# Zero-field splitting from spin–orbit coupling, including spin-flip states

## Problem 1. Which multiplets couple to the ground state?

**Lecturer:** Take $H=H_0+H_{\rm SO}$, with angular momenta in units of $\hbar$. The operator $H_0$ is real and independent of spin, so its eigenstates form spin multiplets $|b\,S'M'\rangle$, and each orbital partner of a degenerate level gets its own label $b$. The ground multiplet $|0\,SM\rangle$ has $S\ge1$ and no orbital degeneracy. Multiplet $b$ lies above it by $\Delta_b>0$. The perturbation is a sum over electrons,

$$H_{\rm SO}=\sum_i\sum_{\alpha=x,y,z}h_\alpha(i)\,s_\alpha(i),$$

where $h_\alpha$ acts on the spatial coordinates and is Hermitian and purely imaginary, like the orbital angular momentum $l_\alpha$. We assume that its matrix elements are small compared with the gaps and work to second order. Find the spins $S'$ that couple to the ground multiplet, and show that there is no first-order splitting.

**Solution**

**Student:** $H_{\rm SO}$ is a scalar product. Why should it change the total spin at all?

**Lecturer:** Because a rotation of the spins alone turns $\mathbf s$ and leaves $\mathbf h$ fixed. Introduce the spherical components $s_0=s_z$ and $s_{\pm1}=\mp(s_x\pm is_y)/\sqrt2$, and define

$$T^\alpha_q=\sum_i h_\alpha(i)\,s_q(i).$$

For each fixed $\alpha$, the three operators with $q=0,\pm1$ form a tensor of rank one in spin space. The Wigner–Eckart theorem, with Condon–Shortley phases, gives

$$\langle b\,S'M'|T^\alpha_q|0\,SM\rangle=r_b^\alpha\,\langle SM;1q|S'M'\rangle, \tag{1}$$

where $r_b^\alpha$ does not depend on $M$, $M'$ or $q$. The Clebsch–Gordan coefficient vanishes unless $S'=S$, $S-1$ or $S+1$. We call the first kind same-spin multiplets and the other two spin-flip multiplets.

**Student:** That rule allows $b=0$, so I still expect a first-order term.

**Lecturer:** Since $H_0$ and the spin ladder operators are real, we can choose all states as real combinations of determinants of real orbitals. The $s_q$ have real matrices and $h_\alpha$ has an imaginary one, so every $r_b^\alpha$ is purely imaginary. But $\langle0\,SS|T_0^\alpha|0\,SS\rangle$ is the expectation value of a Hermitian operator and is therefore real. Being both real and imaginary, it is zero. Its Clebsch–Gordan coefficient is not zero, so $r_0^\alpha=0$, and by (1) the whole first-order block vanishes.

## Problem 2. What does one excited multiplet do?

**Lecturer:** Let $V_b$ be the block of $H_{\rm SO}$ that leads from the ground multiplet to multiplet $b$. Second-order degenerate perturbation theory gives an operator on the $2S+1$ ground states,

$$H_{\rm eff}=-\sum_b\frac{V_b^\dagger V_b}{\Delta_b}. \tag{2}$$

Show that each term is a constant plus a multiple of the square of one spin component.

**Solution**

**Student:** For a spin-flip multiplet $V_b$ is not even a square matrix. I cannot write it in terms of $\mathbf S$.

**Lecturer:** You need the product $V_b^\dagger V_b$, which is square. Collect the coefficients of (1) into matrices $(C_q)_{M'M}=\langle SM;1q|S'M'\rangle$, and form $C_x,C_y,C_z$ from them by the same linear relations as for $\mathbf s$. Then $V_b=\sum_\alpha r_b^\alpha C_\alpha$. The three $r_b^\alpha$ are imaginary, so we can write $r_b^\alpha=i\rho_b n_b^\alpha$ with a real number $\rho_b$ and a real unit vector $\mathbf n_b$. Hence

$$V_b=i\rho_b\,\mathbf n_b\cdot\mathbf C.$$

Suppose first that $\mathbf n_b$ points along $z$. The matrix $C_z=C_0$ conserves $M$, so $C_z^\dagger C_z$ is diagonal, and its entries are the squared Clebsch–Gordan coefficients

$$\langle SM;10|S'M\rangle^2=\begin{cases}\dfrac{M^2}{S(S+1)}, & S'=S,\\[2ex] \dfrac{S^2-M^2}{S(2S+1)}, & S'=S-1,\\[2ex] \dfrac{(S+1)^2-M^2}{(S+1)(2S+1)}, & S'=S+1.\end{cases} \tag{3}$$

Each line has the form $a_{S'}+\kappa_{S'}M^2$. The coefficient $\kappa_{S'}$ is positive for $S'=S$ and negative for $S'=S\pm1$.

**Student:** But every multiplet has its own $\mathbf n_b$. I cannot quantise along all of them at once.

**Lecturer:** Turn (3) into an operator statement. Since $\mathbf C$ is a vector operator, a spin rotation that carries $z$ into $\mathbf n_b$ gives $\mathbf n_b\cdot\mathbf C=U'C_zU^\dagger$, where $U$ and $U'$ are the rotation matrices for spins $S$ and $S'$. In the product $U'$ cancels, and $US_zU^\dagger=\mathbf n_b\cdot\mathbf S$. Therefore

$$V_b^\dagger V_b=\rho_b^2\left[a_{S'}+\kappa_{S'}(\mathbf n_b\cdot\mathbf S)^2\right]. \tag{4}$$

This holds in any basis, so the terms can be added in (2):

$$H_{\rm eff}=\text{const}+\sum_{\alpha\beta}D_{\alpha\beta}S_\alpha S_\beta,\qquad D_{\alpha\beta}=-\sum_b\kappa_{S'}\frac{(r_b^\alpha)^*r_b^\beta}{\Delta_b}. \tag{5}$$

The product $(r_b^\alpha)^*r_b^\beta=\rho_b^2n_b^\alpha n_b^\beta$ is real and symmetric, and so is the zero-field splitting tensor $D_{\alpha\beta}$.

## Problem 3. The tensor from standard components

**Lecturer:** Call the member of a multiplet with $M'=S'$ its standard component. Express $D_{\alpha\beta}$ through the matrix elements between standard components,

$$u_b^\alpha=\langle b\,S'S'|T^\alpha_{S'-S}|0\,SS\rangle, \tag{6}$$

and determine the sign with which each kind of multiplet enters.

**Solution**

**Student:** How can one state per multiplet be enough, when the splitting is a difference between several values of $M$?

**Lecturer:** Equation (1) fixes the dependence on $M$, so one nonzero element for each $\alpha$ determines $r_b^\alpha$. For the elements (6), the coefficient $\langle SS;1,S'-S|S'S'\rangle$ equals

$$\sqrt{\frac{S}{S+1}},\qquad\sqrt{\frac{2S-1}{2S+1}},\qquad 1$$

for $S'=S$, $S-1$ and $S+1$, in that order. Replacing $r_b^\alpha$ by $u_b^\alpha$ in (5) divides $\kappa_{S'}$ by the square of this coefficient. In the same order the quotients are

$$\frac{1}{S(S+1)}\,\frac{S+1}{S}=\frac1{S^2},$$

$$-\frac{1}{S(2S+1)}\,\frac{2S+1}{2S-1}=-\frac1{S(2S-1)},$$

$$-\frac1{(S+1)(2S+1)}.$$

Define the sum over all excited multiplets of a given spin,

$$X^{(S')}_{\alpha\beta}=\sum_{b\ \text{with spin}\ S'}\frac{(u_b^\alpha)^*u_b^\beta}{\Delta_b}.$$

With the overall minus sign of (5), the result is

$$\boxed{D_{\alpha\beta}=-\frac{X^{(S)}_{\alpha\beta}}{S^2}+\frac{X^{(S-1)}_{\alpha\beta}}{S(2S-1)}+\frac{X^{(S+1)}_{\alpha\beta}}{(S+1)(2S+1)}} \tag{7}$$

Each $X^{(S')}$ is a sum of outer products with positive weights and is thus positive semidefinite. Spin-flip multiplets therefore enter with the sign opposite to that of same-spin multiplets.

**Student:** Then your spin-flip terms raise the energy. Equation (2) says that higher states push the ground states down.

**Lecturer:** Restore the constant that we dropped. Let $m$ be the spin projection along $\mathbf n_b$, and put $|u_b|^2=\sum_\alpha|u_b^\alpha|^2$. By (3) and (4), multiplet $b$ by itself shifts the state $m$ by

$$\delta E_m=-\frac{|u_b|^2}{\Delta_b}\times\begin{cases}\dfrac{m^2}{S^2}, & S'=S,\\[2ex] \dfrac{S^2-m^2}{S(2S-1)}, & S'=S-1,\\[2ex] \dfrac{(S+1)^2-m^2}{(S+1)(2S+1)}, & S'=S+1.\end{cases} \tag{8}$$

None of these shifts is positive. A same-spin multiplet lowers the states of largest $|m|$ most, and a spin-flip multiplet lowers those of smallest $|m|$ most. That is the origin of the opposite signs.

**Student:** When I write $(u_b^\alpha)^*$ as a matrix element leading back to the ground state, I get a minus sign in front of all three sums.

**Lecturer:** You get the same tensor. Our spherical components obey $(T_q^\alpha)^\dagger=(-1)^qT_{-q}^\alpha$, so with $q=S'-S$

$$\langle0\,SS|T^\alpha_{-q}|b\,S'S'\rangle\langle b\,S'S'|T^\beta_q|0\,SS\rangle=(-1)^q(u_b^\alpha)^*u_b^\beta.$$

For $q=\pm1$ your product contains a second minus sign.

To describe the splitting, go to the principal axes of the tensor and use $S_x^2+S_y^2+S_z^2=S(S+1)$. Up to a constant,

$$H_{\rm eff}=D\left[S_z^2-\tfrac13S(S+1)\right]+E\,(S_x^2-S_y^2),$$

$$D=D_{zz}-\tfrac12(D_{xx}+D_{yy}),\qquad E=\tfrac12(D_{xx}-D_{yy}). \tag{9}$$

## Problem 4. A cancellation that tests the prefactors

**Student:** The three prefactors look unrelated. I want a case in which a wrong one would give an impossible answer.

**Lecturer:** Take a model in which one electron has two real orbitals $\phi$ and $\chi$, with $\langle\chi|h_z|\phi\rangle=i\eta$ and $h_x=h_y=0$. Couple its spin to a spectator spin $j\ge3/2$ that has no spin–orbit interaction. The ground multiplet has the electron in $\phi$ and either $S=j+\tfrac12$ or $S=j-\tfrac12$. With the electron in $\chi$ there is a same-spin multiplet at $\Delta_s$ and a spin-flip multiplet at $\Delta_f$. Find $D$ for both choices of $S$, and examine $\Delta_s=\Delta_f$.

**Solution**

**Student:** The spin parts of the standard components for total spin $j\pm\tfrac12$ are

$$|+\rangle=|j,j\rangle|{\uparrow}\rangle,\qquad|-\rangle=\frac{\sqrt{2j}\,|j,j\rangle|{\downarrow}\rangle-|j,j-1\rangle|{\uparrow}\rangle}{\sqrt{2j+1}}.$$

For the spin of the electron they give

$$\langle+|s_0|+\rangle=\frac12,\qquad\langle-|s_0|-\rangle=-\frac{2j-1}{2(2j+1)},$$

$$|\langle-|s_{-1}|+\rangle|^2=|\langle+|s_{+1}|-\rangle|^2=\frac{j}{2j+1}.$$

The diagonal elements differ, so the two choices should give different values of $D$.

**Lecturer:** Divide each by its own $S$. In both cases the modulus becomes $1/(2j+1)$, so the same-spin term of (7) is $-\eta^2/[(2j+1)^2\Delta_s]$.

For $S=j+\tfrac12$ the spin-flip multiplet has $S'=S-1$, and $S(2S-1)=j(2j+1)$. For $S=j-\tfrac12$ it has $S'=S+1$, and $(S+1)(2S+1)=j(2j+1)$ again. Either way the spin-flip term is $+\eta^2/[(2j+1)^2\Delta_f]$. Both terms belong to $D_{zz}$, so

$$D=-\frac{\eta^2}{(2j+1)^2}\left(\frac1{\Delta_s}-\frac1{\Delta_f}\right). \tag{10}$$

**Student:** That vanishes for equal gaps. Why must it?

**Lecturer:** With a common gap $\Delta$, the sum in (2) runs over a complete set of spin states belonging to $\chi$. Closure then gives $H_{\rm eff}=-\eta^2s_z^2/\Delta=-\eta^2/(4\Delta)$, which is the same for every $M$. A different ratio of the prefactors, or the omission of the spin-flip multiplet, would predict a splitting where there is none.

## Problem 5. The g shift

**Lecturer:** Add the Zeeman operator $H_Z=\mu_B\mathbf B\cdot(\mathbf L+g_e\mathbf S)$, where $\mathbf L=\sum_i\mathbf l(i)$, $\mu_B$ is the Bohr magneton and $g_e>0$ is the free-electron g factor. Assume that the Zeeman energies are also small compared with the gaps. Write the part of the effective Hamiltonian that is linear in the field as

$$\mu_B\sum_{\alpha\beta}B_\alpha\,(g_e\delta_{\alpha\beta}+\Delta g_{\alpha\beta})\,S_\beta,$$

and find $\Delta g_{\alpha\beta}$ in second order.

**Solution**

**Student:** I expect three sums again, one for each $S'$.

**Lecturer:** The term we need has one factor of $H_{\rm SO}$ and one of $H_Z$, so both must reach the same excited multiplet. The operator $\mathbf S$ acts within each multiplet and reaches no other. The operator $\mathbf L$ commutes with $\mathbf S$, so

$$\langle b\,S'M'|L_\alpha|0\,SM\rangle=\delta_{S'S}\,\delta_{M'M}\,\Lambda_b^\alpha.$$

The numbers $\Lambda_b^\alpha$ are imaginary, and $\Lambda_0^\alpha=0$ by the argument of Problem 1. The factor $\delta_{S'S}$ proves that only same-spin multiplets contribute in this order.

For these, $\mathbf C=\mathbf S/\sqrt{S(S+1)}$ and $r_b^\beta=u_b^\beta\sqrt{(S+1)/S}$, so $V_b=\sum_\beta u_b^\beta S_\beta/S$. The two orders in which the perturbations can act give

$$-\mu_B\sum_b\sum_\alpha\frac{B_\alpha}{\Delta_b}\left[(\Lambda_b^\alpha)^*V_b+V_b^\dagger\Lambda_b^\alpha\right].$$

The product $(\Lambda_b^\alpha)^*u_b^\beta$ is real, so the two terms are equal, and

$$\boxed{\Delta g_{\alpha\beta}=-\frac2S\sum_{b\ \text{with spin}\ S}\frac{(\Lambda_b^\alpha)^*u_b^\beta}{\Delta_b}} \tag{11}$$

**Student:** Yet spin-flip states are mixed into the ground state, and they carry a different magnetic moment.

**Lecturer:** $H_Z$ conserves the total spin, so it takes one factor of $H_{\rm SO}$ to leave spin $S$ and another to return to it. Spin-flip states therefore enter the Zeeman energy in terms with at least two factors of $H_{\rm SO}$. With the factor $\mathbf B$, such terms are of third or higher order.

## Problem 6. Mn³⁺ in an elongated octahedron

**Lecturer:** Model Mn³⁺ as four electrons in pure d orbitals, with $h_\alpha=\zeta l_\alpha$ and a spin–orbit constant $\zeta>0$. The octahedron is elongated along $z$, with the ligands on the axes and symmetry $D_{4h}$; we omit the parity label. We represent the elongation by placing the orbital $z^2$ below $x^2-y^2$, and we assume the high-spin ground state ${}^5B_1$, whose standard component is the determinant

$$|0\,2\,2\rangle=|xz{\uparrow}\;\,yz{\uparrow}\;\,xy{\uparrow}\;\,z^2{\uparrow}|.$$

The model space consists of the five quintets of $d^4$ and the ${}^3T_1$ term of $t_2^4$, where $t_2$ stands for $xz$, $yz$ and $xy$. We take the determinants that form their standard components as eigenstates of $H_0$. Find $D$, $E$ and the g shifts.

**Solution**

**Student:** Equation (7) needs states of definite spin. Why should a single $t_2^4$ determinant be a triplet, and where is $S'=S+1$?

**Lecturer:** Four electrons cannot have spin 3, so the last sum in (7) is empty. In $t_2^4$ at most three spins point up, so the largest projection is $M'=1$, and a state with that projection has $S'=1$. There are three such determinants,

$$|xz{\uparrow}\;\,yz{\uparrow}\;\,xy{\uparrow}\;\,t{\downarrow}|,\qquad t=xz,\ yz,\ xy.$$

In the octahedral group the three up spins have orbital symmetry $A_2$, so these determinants span $A_2\times T_2=T_1$. The elongation splits this term into ${}^3E$, with $t=xz$ or $yz$, and ${}^3A_2$, with $t=xy$. Call the gap to ${}^3E$ $\Delta_T$.

The excited quintets arise by moving one electron into $x^2-y^2$. Moving it from $z^2$ gives ${}^5A_1$, from $xy$ gives ${}^5B_2$ at $\Delta_B$, and from $xz$ or $yz$ gives ${}^5E$ at $\Delta_E$.

**Student:** Then I need the elements of $\mathbf l=-i\,\mathbf r\times\nabla$. I take the equally normalised functions $xy$, $xz$, $yz$, $(x^2-y^2)/2$ and $(2z^2-x^2-y^2)/(2\sqrt3)$. Differentiation gives

$$\begin{aligned}l_x|z^2\rangle&=-i\sqrt3\,|yz\rangle, & l_x|x^2-y^2\rangle&=-i|yz\rangle,\\ l_y|z^2\rangle&=i\sqrt3\,|xz\rangle, & l_y|x^2-y^2\rangle&=-i|xz\rangle,\\ l_z|z^2\rangle&=0, & l_z|x^2-y^2\rangle&=2i|xy\rangle.\end{aligned} \tag{12}$$

**Lecturer:** Each excited determinant differs from the ground determinant in one spin orbital, so each $u_b^\alpha$ is a one-electron element. For the quintets all spins point up, and $u_b^\alpha=\tfrac12\zeta\Lambda_b^\alpha$. For the triplets, $s_{-1}|{\uparrow}\rangle=|{\downarrow}\rangle/\sqrt2$ gives $u_b^\alpha=\zeta\langle t|l_\alpha|z^2\rangle/\sqrt2$. By (12), ${}^5A_1$ and ${}^3A_2$ do not couple to the ground state, and each remaining multiplet has one nonzero component $\alpha$. For $S=2$ the prefactors in (7) are $-1/4$ for quintets and $+1/6$ for triplets.

| Multiplet | Promotion | $\alpha$ | $\lvert u_b^\alpha\rvert^2$ | Contribution to $D_{\alpha\alpha}$ |
|---|---|---|---|---|
| ${}^5B_2$ | $xy\to x^2-y^2$ | $z$ | $\zeta^2$ | $-\zeta^2/(4\Delta_B)$ |
| ${}^5E$ | $yz\to x^2-y^2$ | $x$ | $\zeta^2/4$ | $-\zeta^2/(16\Delta_E)$ |
| ${}^5E$ | $xz\to x^2-y^2$ | $y$ | $\zeta^2/4$ | $-\zeta^2/(16\Delta_E)$ |
| ${}^3E$ | $z^2{\uparrow}\to yz{\downarrow}$ | $x$ | $3\zeta^2/2$ | $+\zeta^2/(4\Delta_T)$ |
| ${}^3E$ | $z^2{\uparrow}\to xz{\downarrow}$ | $y$ | $3\zeta^2/2$ | $+\zeta^2/(4\Delta_T)$ |

The tensor is diagonal with $D_{xx}=D_{yy}$, so $E=0$. Equation (9) gives $D$ as the sum of a quintet part and a triplet part:

$$\boxed{D=D_Q+D_T,\qquad D_Q=-\frac{\zeta^2}{4\Delta_B}+\frac{\zeta^2}{16\Delta_E},\qquad D_T=-\frac{\zeta^2}{4\Delta_T}} \tag{13}$$

Equation (11) gives the shifts parallel and perpendicular to $z$:

$$\Delta g_\parallel=-\frac{2\zeta}{\Delta_B},\qquad\Delta g_\perp=-\frac{\zeta}{2\Delta_E}. \tag{14}$$

**Student:** You promised opposite signs, but ${}^5B_2$ and ${}^3E$ both make $D$ negative.

**Lecturer:** The opposite signs belong to the tensor components, as the table shows. The multiplet ${}^5B_2$ lowers $D_{zz}$, whereas ${}^3E$ raises $D_{xx}$ and $D_{yy}$, which enter $D$ with a minus sign. For $\Delta_E>\Delta_B/4$ the quintet part is negative, and the triplet part reinforces it.

## Problem 7. The triplet term by counting determinants

**Student:** The value of $D_T$ rests on the prefactor $1/6$. Can we get it without the Wigner–Eckart theorem?

**Lecturer:** Calculate the shifts that the triplets give to $M=2$ and $M=0$ directly from the determinants. By (9), their difference must be $4D_T$.

**Solution**

**Student:** To reach $t_2^4$, the $z^2$ electron has to move. By (12), $l_zs_z$ does not move it, while $\zeta(l_xs_x+l_ys_y)$ takes it into $yz$ or $xz$ with a spin flip and a squared amplitude $3\zeta^2/4$. For $M=2$ both targets are open, so

$$\delta E_2=-2\cdot\frac{3\zeta^2}{4\Delta_T}=-\frac{3\zeta^2}{2\Delta_T}.$$

The one-electron amplitudes are the same for $M=0$, so where does a splitting come from?

**Lecturer:** From the Pauli principle. The $M=0$ state is a sum of six determinants with two spins up and two down, each of weight $1/6$. The flipped electron can enter a target orbital if the electron already there has the spin that the $z^2$ electron had before the flip. For each of the two targets and each of the two spin directions, one determinant meets this condition. The four final determinants are distinct and have $M'=\pm1$, so they are triplets. Thus

$$\delta E_0=-4\cdot\frac16\cdot\frac{3\zeta^2}{4\Delta_T}=-\frac{\zeta^2}{2\Delta_T}.$$

Then $(\delta E_2-\delta E_0)/4=-\zeta^2/(4\Delta_T)$, as in (13). The separate shifts also agree with (8), whose two terms for $\mathbf n_b$ along $x$ and $y$ add up to

$$-\frac{\zeta^2}{4\Delta_T}\left(8-S_x^2-S_y^2\right)=-\frac{\zeta^2}{4\Delta_T}\left(2+S_z^2\right).$$

## Problem 8. Levels and g shifts of the Mn³⁺ model

**Lecturer:** Express energies as wavenumbers, and take the assumed model parameters $\zeta$ = 300 cm⁻¹, $\Delta_B$ = 18000 cm⁻¹, $\Delta_E$ = 20000 cm⁻¹ and $\Delta_T$ = 12000 cm⁻¹. Find the zero-field levels and the g shifts, and decide whether $\zeta$ and the g shifts determine $D$. The results are those of the model of Problem 6, in second order and within its space of quintets and ${}^3T_1$.

**Solution**

**Student:** Equation (14) gives $\Delta g_\parallel$ = -0.0333 and $\Delta g_\perp$ = -0.0075. These contain the same gaps as the quintet part of (13), so I can eliminate the gaps:

$$D_Q=\frac{\zeta}{8}\left(\Delta g_\parallel-\Delta g_\perp\right). \tag{15}$$

That gives -0.969 cm⁻¹. If the triplets leave no trace in the g shifts, can they matter much for $D$?

**Lecturer:** Equation (13) gives $D_T$ = -1.875 cm⁻¹, which is larger in magnitude than $D_Q$. The total is $D$ = -2.844 cm⁻¹, and the ${}^3E$ component of ${}^3T_1$ supplies 66 percent of it.

The levels are $DM^2$ plus a constant. Since $D$ is negative, the pair $M=\pm2$ lies lowest. The pair $M=\pm1$ lies above it by $3|D|$ = 8.53 cm⁻¹, and $M=0$ by $4|D|$ = 11.4 cm⁻¹.

**Student:** So using (15) for the whole of $D$ would make the splitting too small by a factor of 2.94. Could a more careful use of the same g shifts repair that?

**Lecturer:** No, because $\Delta_T$ does not occur in (14). Doubling $\Delta_T$ leaves both g shifts unchanged and moves $D$ to -1.906 cm⁻¹. In second order, $\zeta$ and the g shifts fix the same-spin part of $D$, and the spin-flip part $-\zeta^2/(4\Delta_T)$ requires the energy of the triplet as well.

Equation (13) separates $D$ into these two parts, and the figure shows them and their sum against $\Delta_T$, with $\zeta$ = 300 cm⁻¹, $\Delta_B$ = 18000 cm⁻¹ and $\Delta_E$ = 20000 cm⁻¹ held fixed and the assumed gap of 12000 cm⁻¹ marked. The g shifts, and with them $D_Q$, are the same across the whole plot, yet $|D|$ falls steadily as the triplet moves up. The triplet part is the larger of the two in magnitude until $\Delta_T$ reaches about 2.3 × 10⁴ cm⁻¹.

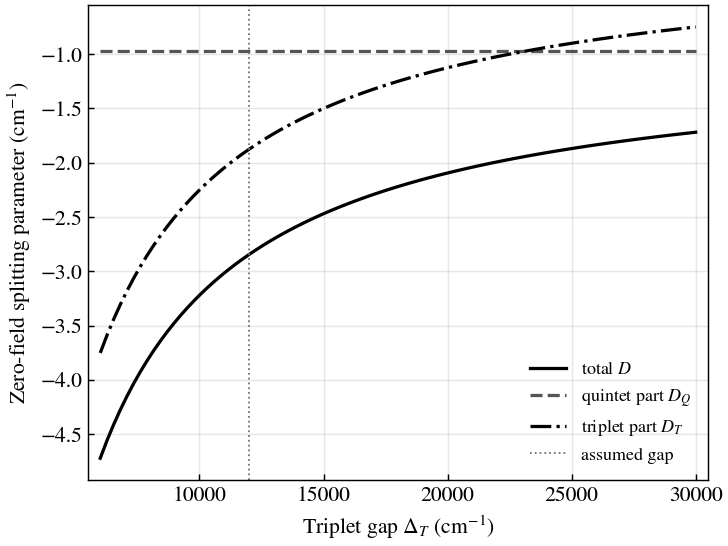

